# Redhead peak equation for first-order thermal desorption

## Statement

A surface carrying an adsorbate is heated at a constant rate $b$. The adsorbate leaves by a first-order process with constant activation energy $E$ per molecule and constant prefactor $\nu$. Under premises P1–P3 below, the desorption rate has a single maximum, at the temperature $T_p$ that satisfies the **Redhead peak equation**

$$\frac{E}{kT_p^2}=\frac{\nu}{b}\exp\left(-\frac{E}{kT_p}\right),\tag{1}$$

where $k$ is the Boltzmann constant and temperatures are absolute. Four further statements hold.

**(a) Independence of coverage.** $T_p$ is fixed by $E$ and the ratio $\nu/b$. It does not depend on the initial coverage, which scales the height and the area of the peak.

**(b) Heating-rate plot.** For ramps at different rates,

$$\ln\frac{T_p^2}{b}=\frac{E}{k}\,\frac{1}{T_p}+\ln\frac{E}{k\nu}.\tag{2}$$

A plot of $\ln(T_p^2/b)$ against $1/T_p$ is a straight line of slope $E/k$, and its intercept gives $\nu$. Both $T_p^2/b$ and $E/(k\nu)$ have the dimension of temperature times time; by convention each is divided by 1 K s before the logarithm is taken.

**(c) Solved forms.** Let $W(z)$ be the Lambert function, defined for $z>0$ as the positive solution of $We^{W}=z$. Then

$$T_p=\frac{E}{2k\,W\!\left(\tfrac12\sqrt{\nu E/(kb)}\right)},\qquad E=kT_p\,W\!\left(\frac{\nu T_p}{b}\right).\tag{3}$$

**(d) Pressure signal.** In a chamber that obeys premise P4, with pumping time constant $\tau$, the partial pressure of the desorbed gas becomes proportional to the desorption rate in the fast-pumping limit $\tau\to0$. For small $\tau$ its maximum occurs at the sample temperature $T_p+b\tau+O(\tau^2)$.

## Premises

**P1. First-order kinetics.** The coverage $N$ is the number of adsorbed molecules per unit area, with initial value $N_0>0$. The desorption rate $r$, counted per unit area and unit time, is

$$r=-\frac{dN}{dt}=\kappa(T)\,N,\qquad \kappa(T)=\nu\,e^{-E/kT}.\tag{4}$$

The constants $E$ and $\nu$ are positive and depend on neither coverage nor temperature. No other process changes $N$: there is no readsorption, no competing reaction and no exchange with the bulk.

**P2. Linear heating.** The surface has a uniform temperature $T=T_0+bt$ for $t\ge0$, with $T_0>0$ and $b>0$.

**P3. Cold start.** The starting temperature satisfies $\kappa(T_0)<bE/(kT_0^2)$. Step 2 shows that this is equivalent to $T_0<T_p$. When several ramps are compared, P3 is required for each of them.

**P4. Pumped chamber.** A sample of area $A$ desorbs into a chamber of volume $V$, pumped at a constant volume rate $S$. The gas is ideal and well mixed, at a constant temperature $T_g$, and the walls neither take it up nor release it. The partial pressure $p$ is measured above a constant background, with $p=0$ at $t=0$.

These premises are the range of validity of the results. Below, a dot denotes a time derivative and a prime a derivative with respect to $T$.

## Proof

### 1. Coverage along the ramp

By P2, $d/dt=b\,d/dT$, so that (4) becomes

$$N'=-\frac{\kappa(T)}{b}\,N.\tag{5}$$

Separating the variables and integrating from $T_0$ to $T$ gives

$$N(T)=N_0\exp\left\{-\frac{\nu}{b}\,\bigl[G(T)-G(T_0)\bigr]\right\},\qquad G(T)=\int_0^T e^{-E/k\theta}\,d\theta.\tag{6}$$

The substitution $u=T/\theta$, for which $d\theta=-T\,du/u^2$, expresses $G$ through the exponential integral of order two, $\mathcal E_2$:

$$G(T)=T\,\mathcal E_2\!\left(\frac{E}{kT}\right),\qquad \mathcal E_2(z)=\int_1^\infty\frac{e^{-zu}}{u^2}\,du.\tag{7}$$

Since $G$ is finite at every finite temperature, $N$ stays positive. The rate $r=\kappa N$ is therefore a positive, smooth function of $T$, and its logarithm can be differentiated.

### 2. The maximum and its uniqueness

From $\ln r=\ln\kappa+\ln N$, with $\kappa'/\kappa=E/(kT^2)$ and with $N'/N$ taken from (5),

$$\frac{r'}{r}=g(T),\qquad g(T)=\frac{E}{kT^2}-\frac{\nu}{b}\,e^{-E/kT}.\tag{8}$$

The first term of $g$ is the relative growth of the rate coefficient per kelvin. The second is the relative loss of adsorbate per kelvin. Because $r>0$, the rate is stationary where the two are equal, and the condition $g(T_p)=0$ is equation (1).

To establish that this point exists and is the single maximum, differentiate $g$:

$$g'(T)=-\frac{2E}{kT^3}-\frac{\nu}{b}\,\frac{E}{kT^2}\,e^{-E/kT}<0.\tag{9}$$

Thus $g$ decreases strictly. It tends to $+\infty$ as $T\to0$ and to $-\nu/b$ as $T\to\infty$. By the intermediate value theorem it has a zero, and by monotonicity it has no second one. It is positive below $T_p$ and negative above.

Premise P3 says that $g(T_0)>0$, which is the same as $T_0<T_p$. The rate then rises from the start of the ramp up to $T_p$ and falls afterwards. This proves (1).

Introduce the reduced energy at the peak,

$$x=\frac{E}{kT_p}.$$

In this notation (1) reads $(\nu/b)e^{-x}=x/T_p$. Differentiating $r'=rg$ gives $r''=r(g^2+g')$. At the peak $g=0$, and (9) yields

$$r''(T_p)=-\frac{x(x+2)}{T_p^2}\,r(T_p)<0.\tag{10}$$

The maximum therefore has nonzero curvature.

### 3. Independence of the initial coverage

The function $g$ contains neither $N_0$ nor $T_0$, and it contains $\nu$ and $b$ through their ratio. The same is true of its zero $T_p$. By (6), $N_0$ enters $r(T)$ as a constant factor, so curves recorded with different initial coverages and the same ramp coincide after division by $N_0$. This proves (a).

### 4. Dependence on the heating rate

Multiplying (1) by $T_p^2e^{x}/\nu$ gives

$$\frac{T_p^2}{b}=\frac{E}{k\nu}\,\exp\left(\frac{E}{kT_p}\right).$$

The logarithm of this relation is (2). By P1, $E$ and $\nu$ are the same for all ramps, so the slope and the intercept are constants. This proves (b).

For two ramps with rates $b_1\ne b_2$ and peak temperatures $T_1$ and $T_2$, subtraction of the two equations (2) eliminates $\nu$. Equation (1) then returns the prefactor:

$$E=k\,\frac{\ln\left[T_1^2b_2/(T_2^2b_1)\right]}{1/T_1-1/T_2},\qquad \nu=\frac{b_1E}{kT_1^2}\,e^{E/kT_1}.\tag{11}$$

The differential of (2) at fixed $E$ and $\nu$ is $2\,d\ln T_p-d\ln b=-x\,d\ln T_p$. Hence

$$\frac{d\ln T_p}{d\ln b}=\frac{1}{x+2}>0,\tag{12}$$

and faster heating moves the peak to a higher temperature.

### 5. Solving for the temperature or the energy

Equation (1) can be arranged in two ways:

$$x\,e^{x}=\frac{\nu T_p}{b},\qquad x^2e^{x}=\frac{\nu E}{kb}.\tag{13}$$

The second follows from the first on multiplying by $x$ and using $xT_p=E/k$. By the definition of $W$, the first gives $x=W(\nu T_p/b)$. Taking the square root of the second and dividing by 2 gives

$$\frac{x}{2}\,e^{x/2}=\frac12\sqrt{\frac{\nu E}{kb}},$$

so that $x/2$ is $W$ of the right-hand side. With $E=kT_px$ and $T_p=E/(kx)$, these are the two formulas (3). This proves (c).

An energy obtained by (3) from a single peak temperature depends on the prefactor adopted. The logarithm of the first equation (13) is $x+\ln x=\ln(\nu T_p/b)$. At fixed $T_p$ and $b$ its differential is $(1+1/x)\,dx=d\ln\nu$, whence

$$\frac{\partial E}{\partial\ln\nu}=kT_p\,\frac{x}{1+x}.\tag{14}$$

Replacing $\ln x$ in the same logarithmic equation by its value at a fixed reference $x_*$ gives an explicit estimate $E_*$. Subtracting $E=kT_px$ gives its error:

$$E_*=kT_p\left[\ln\frac{\nu T_p}{b}-\ln x_*\right],\qquad E_*-E=kT_p\ln\frac{x}{x_*}.\tag{15}$$

### 6. Height and area of the peak

By (7) and (13), $(\nu/b)\,G(T_p)=x\,e^{x}\mathcal E_2(x)$; call this quantity $J(x)$. The substitution $u=1+s/x$ in (7) gives

$$J(x)=\int_0^\infty\frac{e^{-s}}{(1+s/x)^2}\,ds.$$

For $s>0$ the factor $(1+s/x)^{-2}$ lies between $1-2s/x$ and 1, so $1-2/x<J<1$. From (6), the fraction of the adsorbate that remains at the peak is

$$f_p=\frac{N(T_p)}{N_0}=\exp\left[-J(x)+\frac{\nu}{b}\,G(T_0)\right]>\frac1e.\tag{16}$$

Equation (1) gives $\kappa(T_p)=bx/T_p$, so the peak height is

$$r(T_p)=\frac{bx}{T_p}\,f_pN_0.\tag{17}$$

Because $\kappa$ increases along the ramp, $N\le N_0e^{-\kappa(T_0)t}$. Both $N$ and $r\le\nu N$ therefore decay to zero, and integration of (4) gives $\int_0^\infty r\,dt=N_0$.

### 7. From the desorption rate to the pressure

By P4 the chamber holds $pV/(kT_g)$ molecules above the background. They are supplied at the rate $Ar$ and removed at the rate $pS/(kT_g)$. The balance is

$$\tau\dot p+p=Cr,\qquad \tau=\frac VS,\qquad C=\frac{AkT_g}{S}.\tag{18}$$

With the integrating factor $e^{t/\tau}$ and $p(0)=0$,

$$p(t)=\frac{C}{\tau}\int_0^t r(t_1)\,e^{-(t-t_1)/\tau}\,dt_1,\tag{19}$$

where $r$ is now regarded as a function of time. One integration by parts gives

$$\frac{p(t)}{C}=r(t)-r(0)\,e^{-t/\tau}-\int_0^t\dot r(t_1)\,e^{-(t-t_1)/\tau}\,dt_1.$$

The last integral is bounded in magnitude by $\tau\max|\dot r|$, with the maximum taken over $[0,t]$. Hence $p\to Cr$ as $\tau\to0$ at every $t>0$.

Let $t_p=(T_p-T_0)/b$ be the time of the rate maximum. Differentiating (18) shows that the time derivative of $\dot p\,e^{t/\tau}$ is $(C/\tau)\,\dot r\,e^{t/\tau}$. The quantity $\dot p\,e^{t/\tau}$ thus starts from the positive value $Cr(0)/\tau$, grows until $t_p$ and decreases afterwards. The pressure consequently has at most one stationary point, which is a maximum and comes later than $t_p$.

To locate it, integrate by parts twice more. At fixed $t>0$ the terms containing $e^{-t/\tau}$ vanish faster than any power of $\tau$, which leaves

$$\frac pC=r-\tau\dot r+\tau^2\ddot r+O(\tau^3).$$

Inserting this in $\dot p=(Cr-p)/\tau$ gives $\dot p/C=\dot r-\tau\ddot r+O(\tau^2)$. Near the peak, $\dot r=\ddot r(t_p)(t-t_p)+O\bigl((t-t_p)^2\bigr)$, and $\ddot r(t_p)=b^2r''(T_p)$ is nonzero by (10). Therefore $\dot p$ vanishes at $t=t_p+\tau+O(\tau^2)$, when the sample temperature is

$$T_{\max}=T_p+b\tau+O(\tau^2).\tag{20}$$

This proves (d).

Finally, $r$ decays exponentially, so by (19) $p$ returns to zero. Integrating (18) over all time then gives $\int_0^\infty p\,dt=CN_0$ for any $\tau$. The area under the pressure curve thus measures the initial coverage.

## Numerical illustration: NH₃ from a silicon nitride surface

Model NH₃ on silicon nitride as a single class of adsorbed molecules that obeys P1. The assumed parameters are an activation energy of 1.0 eV, a prefactor of 10¹³ s⁻¹ and an initial coverage of 10¹⁴ cm⁻². All the results below belong to this model and are not measured properties of silicon nitride. The ramp starts at 200 K and rises at 1 K/s.

**Peak position.** The dimensionless group $\nu E/(kb)$ equals 1.16 × 10¹⁷. The second equation (13) gives $x$ = 32.34, and so

$T_p$ = **358.8 K**.

This lies above $T_0$, so P3 is met. At this temperature the left side of (1) is 0.0901 K⁻¹ and the right side is 0.0901 K⁻¹. Any other initial coverage gives the same $T_p$.

**Peak height.** Here $J$ = 0.943, and by (16) a fraction 0.389 of the NH₃ is still adsorbed at the peak. By (17) the maximum desorption rate is 3.51 × 10¹² cm⁻² s⁻¹.

**Pressure signal.** Assume a sample area of 1 cm², a chamber volume of 0.01 m³, a pumping speed of 0.1 m³/s and a gas temperature of 300 K. Then $\tau$ = 0.100 s, and the peak pressure in the fast-pumping limit is $Cr(T_p)$ = 1.45 × 10⁻⁷ Pa. The first-order displacement in (20) is $b\tau$ = 0.10 K. Numerical evaluation of the time derivative of (19) places the pressure maximum above $T_p$ by this amount, to within one percent of the displacement.

**Heating-rate plot.** Equation (3) gives the following peaks for this ramp and for a slower and a faster one, all starting from the same $T_0$ and all satisfying P3.

| $b$ (K/s) | $T_p$ (K) | $1/T_p$ (K⁻¹) | $\ln[T_p^2/(b\cdot 1\,\mathrm{K\,s})]$ |
|---|---|---|---|
| 0.1 | 336.24 | 0.0029741 | 13.9382 |
| 1 | 358.83 | 0.0027869 | 11.7657 |
| 10 | 384.56 | 0.0026004 | 9.6016 |

The line through the first and last rows has a slope of 1.160 × 10⁴ K. Equations (11) return $E$ = 1 eV and $\nu$ = 1.00 × 10¹³ s⁻¹, the values put into the model. At the middle row, (12) gives $dT_p/d\ln b$ = 10.4 K.

Step 4 showed that faster heating moves the peak to a higher temperature, and the figure displays this shift in the desorbed fraction per kelvin, $r/(bN_0)$, computed from (4) and (6) for the three ramps with $E$ = 1.0 eV and $\nu$ = 10¹³ s⁻¹. Each curve has a single maximum, which falls on the vertical line marking $T_p$ from (3). As $b$ rises from 0.1 to 10 K/s, the peak moves from 336.2 to 384.6 K and becomes lower and broader, while the area under it stays equal to 1.

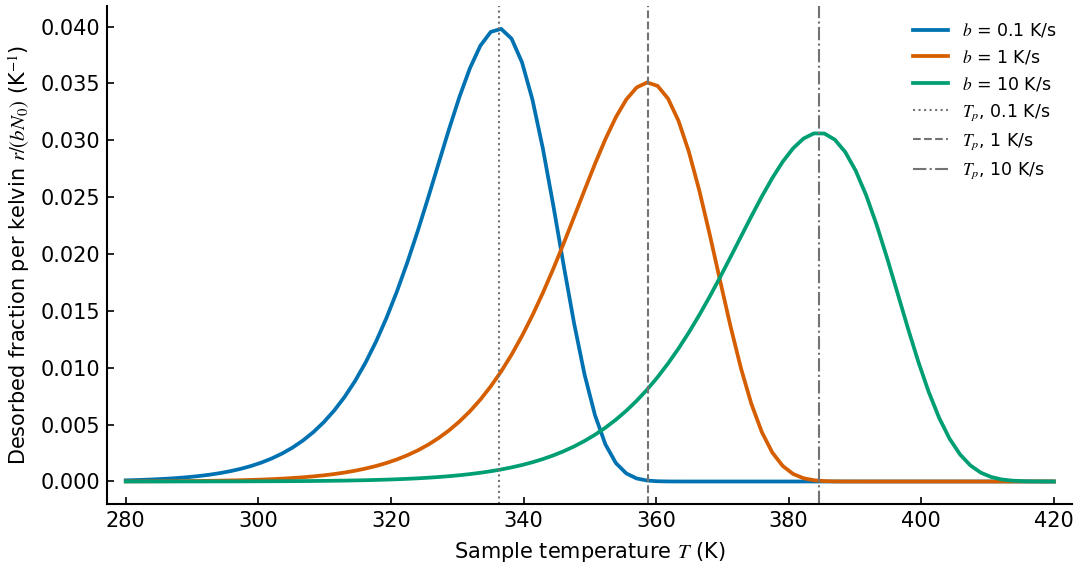

**Energy from the single peak.** With an assumed reference value $x_*$ = 30, the estimate (15) for the middle row is 1.002 eV, which exceeds $E$ by 2.3 meV. The sensitivity (14) is 30.0 meV per unit of $\ln\nu$. Analysed by (3) with a prefactor ten times too small, the same peak yields 0.931 eV; with a prefactor ten times too large, it yields 1.069 eV.